Dear colleague,

The time lag of a barrier whose composition varies with depth follows from two profiles, the local solubility $S(x)$ and the local diffusivity $D(x)$. With the resistance
\begin{equation}
R(a,b)=\int_a^b\frac{dx}{D(x)S(x)},\qquad R\equiv R(0,d),
\label{eq:R}
\end{equation}
the lag of a barrier of thickness $d$ between a source of fixed activity and a perfect sink is
\begin{equation}
\theta=\frac{1}{R}\int_0^d S(x)\,R(0,x)\,R(x,d)\,dx .
\label{eq:main}
\end{equation}
It keeps its value when the whole stack is reversed. The derivation below starts from the diffusion equation, bounds the remaining transient, and then treats a continuous grading and a two-layer stack.

\textbf{Premises and conventions.} The coordinate $x$ runs from the source at $x=0$ to the silicon at $x=d$. The temperature is constant, the dopant moves in one dimension, and it is neither trapped nor created in the barrier. Its activity $a(x,t)$ is measured in units of the source activity, so that $a=1$ at the source. The dopant concentration is
\begin{equation}
C(x,t)=S(x)\,a(x,t),
\label{eq:C}
\end{equation}
where $S(x)$ is the concentration in local equilibrium with the source. Both $S$ and $D$ are independent of time and of $a$, piecewise smooth, and bounded between positive constants. The flux towards the silicon is driven by the activity gradient:
\begin{equation}
J(x,t)=-D(x)S(x)\frac{\partial a}{\partial x}.
\label{eq:J}
\end{equation}
Conservation of the dopant, $\partial C/\partial t=-\partial J/\partial x$, then gives
\begin{equation}
S\frac{\partial a}{\partial t}=\frac{\partial}{\partial x}\left(DS\frac{\partial a}{\partial x}\right).
\label{eq:diff}
\end{equation}
At an abrupt interface $a$ and $J$ are continuous. The concentration therefore jumps there by the ratio of the two solubilities. The barrier is empty at first, and the silicon is represented by a perfect sink:
\begin{equation}
a(x,0)=0,\qquad a(0,t)=1,\qquad a(d,t)=0 .
\label{eq:bc}
\end{equation}
The dose that has reached the silicon, per unit area, is $Q(t)=\int_0^t J(d,t')\,dt'$. The lag $\theta$ is defined as the intercept on the time axis of the straight line that $Q(t)$ approaches at late times.

\textbf{Steady state.} When $a$ no longer changes, equation (\ref{eq:diff}) makes $J$ independent of $x$. Equation (\ref{eq:J}) then reads $da/dx=-J/(DS)$. Integration from $x$ to $d$, with $a(d)=0$, gives $a=J\,R(x,d)$, and the condition $a(0)=1$ fixes the flux:
\begin{equation}
J_{\rm s}=\frac1R,\qquad a_{\rm s}(x)=\frac{R(x,d)}{R}.
\label{eq:ss}
\end{equation}

\textbf{A weighted balance.} Multiply equation (\ref{eq:diff}) by $R(0,x)$, whose derivative is $1/(DS)$, and integrate over the barrier. One integration by parts gives
\begin{equation}
\frac{d}{dt}\int_0^d S\,R(0,x)\,a\,dx
=\left[R(0,x)\,DS\frac{\partial a}{\partial x}\right]_0^d-\int_0^d\frac{\partial a}{\partial x}\,dx .
\label{eq:parts}
\end{equation}
No interface terms appear, because $R(0,x)$, $a$ and $J$ are continuous. The bracket vanishes at $x=0$, where $R(0,0)=0$, and equals $-R\,J(d,t)$ at $x=d$. The last integral is $a(d,t)-a(0,t)=-1$. Hence
\begin{equation}
\frac{d}{dt}\int_0^d S\,R(0,x)\,a\,dx=1-R\,J(d,t).
\label{eq:balance}
\end{equation}
Integration over time from the empty barrier yields
\begin{equation}
Q(t)=\frac{t}{R}-\frac1R\int_0^d S(x)\,R(0,x)\,a(x,t)\,dx ,
\label{eq:Q}
\end{equation}
which holds at every time. If $a$ tends to $a_{\rm s}$, insertion of equation (\ref{eq:ss}) turns this into
\begin{equation}
Q(t)\to\frac{t-\theta}{R}
\label{eq:asym}
\end{equation}
with $\theta$ as in equation (\ref{eq:main}). It remains to prove that $a$ tends to $a_{\rm s}$.

\textbf{Approach to the straight line.} Let $u=a_{\rm s}-a$. It obeys equation (\ref{eq:diff}) and vanishes at both faces for $t>0$. Define
\begin{equation}
N(t)=\int_0^d S\,u^2\,dx,\qquad E(t)=\int_0^d DS\left(\frac{\partial u}{\partial x}\right)^2dx .
\label{eq:NE}
\end{equation}
Multiplying the equation for $u$ by $u$ and integrating by parts gives $dN/dt=-2E$. Now split $E$ at an interior point $x$ into $E_1$, from the source side, and $E_2$, from the silicon side. Since $u(x)$ is the integral of its slope from either face, the Cauchy--Schwarz inequality gives
\begin{equation}
u(x)^2\le R(0,x)\,E_1,\qquad u(x)^2\le R(x,d)\,E_2 .
\label{eq:CS}
\end{equation}
Divide each inequality by its resistance and add. Because $R(0,x)+R(x,d)=R$, the sum is
\begin{equation}
u(x)^2\le\frac{R(0,x)\,R(x,d)}{R}\,E .
\label{eq:point}
\end{equation}
Multiplication by $S$ and integration produce $N\le\theta E$, with the same $\theta$ as in equation (\ref{eq:main}). Therefore $dN/dt\le-2N/\theta$, and
\begin{equation}
N(t)\le N(0)\,e^{-2t/\theta}.
\label{eq:decay}
\end{equation}
This proves convergence in the weighted mean square, which is sufficient for the integral in equation (\ref{eq:Q}). It also bounds the distance from the straight line. With
\begin{equation}
A=\int_0^d S\,R(0,x)^2dx,\qquad B=\int_0^d S\,R(x,d)^2dx,
\label{eq:AB}
\end{equation}
the initial value is $N(0)=B/R^2$. Another use of the Cauchy--Schwarz inequality in equation (\ref{eq:Q}) gives
\begin{equation}
\left|Q(t)-\frac{t-\theta}{R}\right|
=\frac1R\left|\int_0^d S\,R(0,x)\,u\,dx\right|
\le\frac{\sqrt{AB}}{R^2}\,e^{-t/\theta}.
\label{eq:bound}
\end{equation}
The lag thus also sets a time scale on which the transient is guaranteed to die away.

\textbf{What the integral weighs.} Each slice contributes its capacity $S\,dx$ times $R(0,x)R(x,d)/R$. This weight is zero at the two faces and reaches its maximum, $R/4$, where half of the resistance lies on either side. Capacity in the middle of the resistance therefore delays the dopant most, and
\begin{equation}
\theta\le\frac R4\int_0^d S\,dx .
\label{eq:upper}
\end{equation}
If $S$ is multiplied everywhere by one constant, every resistance is divided by that constant, and $\theta$ stays the same. The lag depends on the shape of the solubility profile and not on its absolute scale.

\textbf{Reversal.} The reversed stack has $\tilde S(x)=S(d-x)$ and $\tilde D(x)=D(d-x)$. A change of variable in equation (\ref{eq:R}) gives
\begin{equation}
\tilde R(0,x)=R(d-x,d),\qquad \tilde R(x,d)=R(0,d-x).
\label{eq:rev}
\end{equation}
In equation (\ref{eq:main}) the two resistances exchange places, and the substitution $x\to d-x$ restores the original integral. Hence $\tilde\theta=\theta$, and also $\tilde R=R$.

The symmetry extends to the whole exit curve. For $p>0$ the Laplace transform $\bar a(x,p)=\int_0^\infty e^{-pt}a\,dt$ satisfies $(DS\bar a')'=pS\bar a$, where a prime means $d/dx$, with $\bar a(0)=1/p$ and $\bar a(d)=0$. Let $\psi$ and $\phi$ solve the same equation with
\begin{equation}
\psi(d)=0,\quad DS\psi'(d)=-1;\qquad \phi(0)=0,\quad DS\phi'(0)=1 .
\label{eq:psi}
\end{equation}
Integrating twice from the sink gives
\begin{equation}
\psi(0)=R+p\int_0^d S(x)\,R(0,x)\,\psi(x)\,dx ,
\label{eq:volterra}
\end{equation}
and the same integration started at any $x$ shows that $\psi$ is positive for $x<d$. So $\bar a=\psi(x)/[p\,\psi(0)]$, and the transformed exit flux is
\begin{equation}
\bar J(d,p)=\frac{1}{p\,\psi(0)} .
\label{eq:Jbar}
\end{equation}
The combination $DS(\phi'\psi-\phi\psi')$ has zero derivative, since $\phi$ and $\psi$ obey the same equation. Its value is $\psi(0)$ at the source and $\phi(d)$ at the sink, so $\psi(0)=\phi(d)$. In the reversed stack the role of $\psi(x)$ is taken by $\phi(d-x)$, whose value at the source is $\phi(d)$. The transforms of the two exit fluxes are therefore equal for every $p>0$, and so are the fluxes at every $t>0$. Under these premises, an exit measurement alone cannot tell which way round the stack lies.

Equation (\ref{eq:volterra}) also confirms the lag by a second route. As $p\to0$, $\psi(x)$ tends to $R(x,d)$, and
\begin{equation}
\lim_{p\to0}\frac{\psi(0)-R}{pR}=\theta .
\label{eq:limit}
\end{equation}
The accumulated flux deficit $\int_0^\infty[1/R-J(d,t)]\,dt$ is the limit of $1/(pR)-1/[p\,\psi(0)]$, which is $\theta/R$, in agreement with equation (\ref{eq:asym}).

\textbf{The source side distinguishes the orientations.} The dose that has entered from the source is $Q_{\rm in}=Q+\int_0^d Sa\,dx$. At late times the stored dose is
\begin{equation}
\Gamma=\frac1R\int_0^d S\,R(x,d)\,dx .
\label{eq:Gamma}
\end{equation}
Writing $R(x,d)=R(x,d)[R(0,x)+R(x,d)]/R$ under the integral gives
\begin{equation}
\Gamma=\frac{1}{R}\left(\theta+\frac BR\right),\qquad
Q_{\rm in}(t)\to\frac1R\left(t+\frac BR\right).
\label{eq:in}
\end{equation}
The entry line meets the time axis at $-B/R$. Reversal exchanges $A$ and $B$, so this intercept moves to $-A/R$. If $A\ne B$, the stored dose and the entry intercept reveal the orientation that the exit lag conceals.

\textbf{A continuous grading.} Take constant $S$ and $D(x)=D_0e^{-gx/d}$ with $g>0$, so that the diffusivity falls towards the silicon. Then
\begin{equation}
R(0,x)=\frac{d\,(e^{gx/d}-1)}{gD_0S},\qquad
R(x,d)=\frac{d\,(e^{g}-e^{gx/d})}{gD_0S}.
\label{eq:expR}
\end{equation}
With $z=x/d$, the integral needed in equation (\ref{eq:main}) is
\begin{equation}
\int_0^1(e^{gz}-1)(e^g-e^{gz})\,dz=\frac{e^{2g}-1}{2g}-e^g ,
\label{eq:expI}
\end{equation}
and division by the total resistance gives
\begin{equation}
\theta=\frac{d^2}{D_0g^2}\left[\frac{e^g+1}{2}-\frac{g}{1-e^{-g}}\right].
\label{eq:exp}
\end{equation}
As $g\to0$ the bracket tends to $g^2/6$, and the lag of a uniform layer, $d^2/(6D_0)$, is recovered.

\textbf{Two layers.} Let layer 1, next to the source, have thickness $d_1$, diffusivity $D_1$ and solubility $S_1$, and let layer 2, next to the silicon, have $d_2$, $D_2$ and $S_2$. Define
\begin{equation}
r_i=\frac{d_i}{D_iS_i},\qquad m_i=S_id_i,\qquad \tau_i=r_im_i=\frac{d_i^2}{D_i}.
\label{eq:rm}
\end{equation}
In layer 1 let $z$ be the fraction of its thickness already crossed. Then $R(0,x)=r_1z$ and $R(x,d)=r_2+r_1(1-z)$, so that its part of the integral in equation (\ref{eq:main}) is
\begin{equation}
m_1r_1\int_0^1 z\,[r_2+r_1(1-z)]\,dz=\tau_1\left(\frac{r_1}{6}+\frac{r_2}{2}\right).
\label{eq:layer1}
\end{equation}
Layer 2 gives the same expression with the indices exchanged, by the reversal argument. Together,
\begin{equation}
\theta=\frac{\tau_1(r_1+3r_2)+\tau_2(r_2+3r_1)}{6(r_1+r_2)} .
\label{eq:two}
\end{equation}
Subtracting the lags $\tau_1/6$ and $\tau_2/6$ of the isolated layers leaves
\begin{equation}
\theta-\frac{\tau_1+\tau_2}{6}=\frac{\tau_1r_2+\tau_2r_1}{3(r_1+r_2)}>0 .
\label{eq:excess}
\end{equation}
Lags in series therefore do not add: each layer's capacity must also be filled through, or drained through, the resistance of its neighbour. The two moments follow from the same piecewise linear resistances:
\begin{equation}
A=\frac{m_1r_1^2}{3}+m_2\left(r_1^2+r_1r_2+\frac{r_2^2}{3}\right),
\label{eq:A2}
\end{equation}
\begin{equation}
B=m_1\left(r_2^2+r_1r_2+\frac{r_1^2}{3}\right)+\frac{m_2r_2^2}{3}.
\label{eq:B2}
\end{equation}

\textbf{Numerical illustration.} Consider a model of boron passing through an oxide of total thickness 2 nm, of which the last 0.5 nm, at the silicon side, is nitrogen-rich. The first layer is then 1.5 nm thick. The assumed diffusivities are $D_1=$ 10⁻¹⁶ cm$^2$/s in the oxide and $D_2=$ 10⁻¹⁷ cm$^2$/s in the nitrogen-rich layer. The assumed solubilities, in equilibrium with the source, are $S_1=$ 10²⁰ cm$^{-3}$ and $S_2=$ 5 × 10¹⁹ cm$^{-3}$. All results below belong to this model.

The characteristic times are $\tau_1=$ 225 s and $\tau_2=$ 250 s, and the resistance ratio is $r_2/r_1=$ 6.67. Equation (\ref{eq:two}) gives
\begin{center}
$\theta=$ 155 s.
\end{center}
Storage in the oxide supplies 103 s of this, and storage in the nitrogen-rich layer supplies 52.5 s. The larger share comes from the oxide, whose capacity is filled while the nitrogen-rich layer restrains the outflow. The same total thickness of plain oxide would have a lag of 66.7 s, and the isolated lags of the two layers add up to 79.2 s.

Lags in series do not add, as equation (\ref{eq:excess}) shows, and the figure plots $\theta$ and the sum of the isolated lags against the thickness $d_2$ of the nitrogen-rich layer, with the total thickness held at 2 nm and the diffusivities and solubilities as above. A thin nitrogen-rich layer raises the lag steeply, although the sum of the isolated lags at first falls slightly.

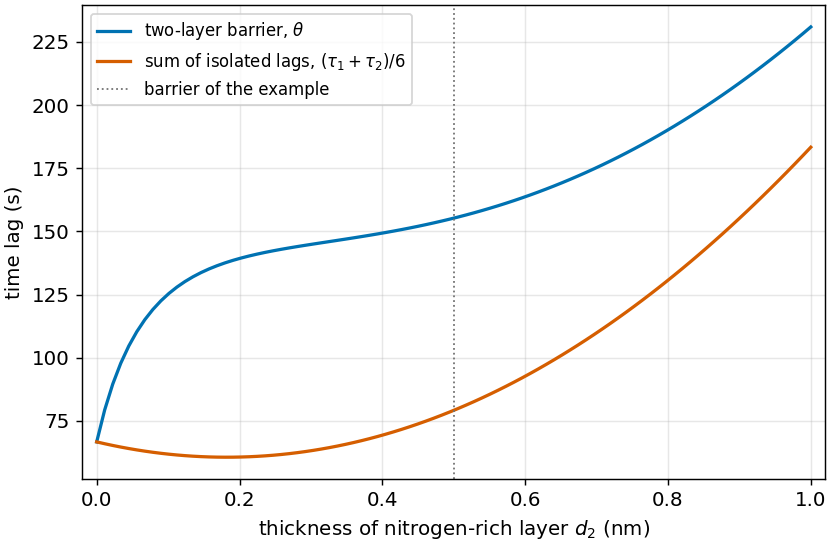

For an anneal of 900 s, the straight line predicts a dose of 6.48 × 10¹² cm$^{-2}$ in the silicon. By equation (\ref{eq:bound}), the exact dose of the model differs from this by at most 0.18 percent.

With the nitrogen-rich layer moved to the source side, the lag and the exit dose stay the same. The entry intercept changes from −1580 s to −120 s, and the dose stored in the barrier at steady state falls from 1.51 × 10¹³ cm$^{-2}$ to 2.39 × 10¹² cm$^{-2}$.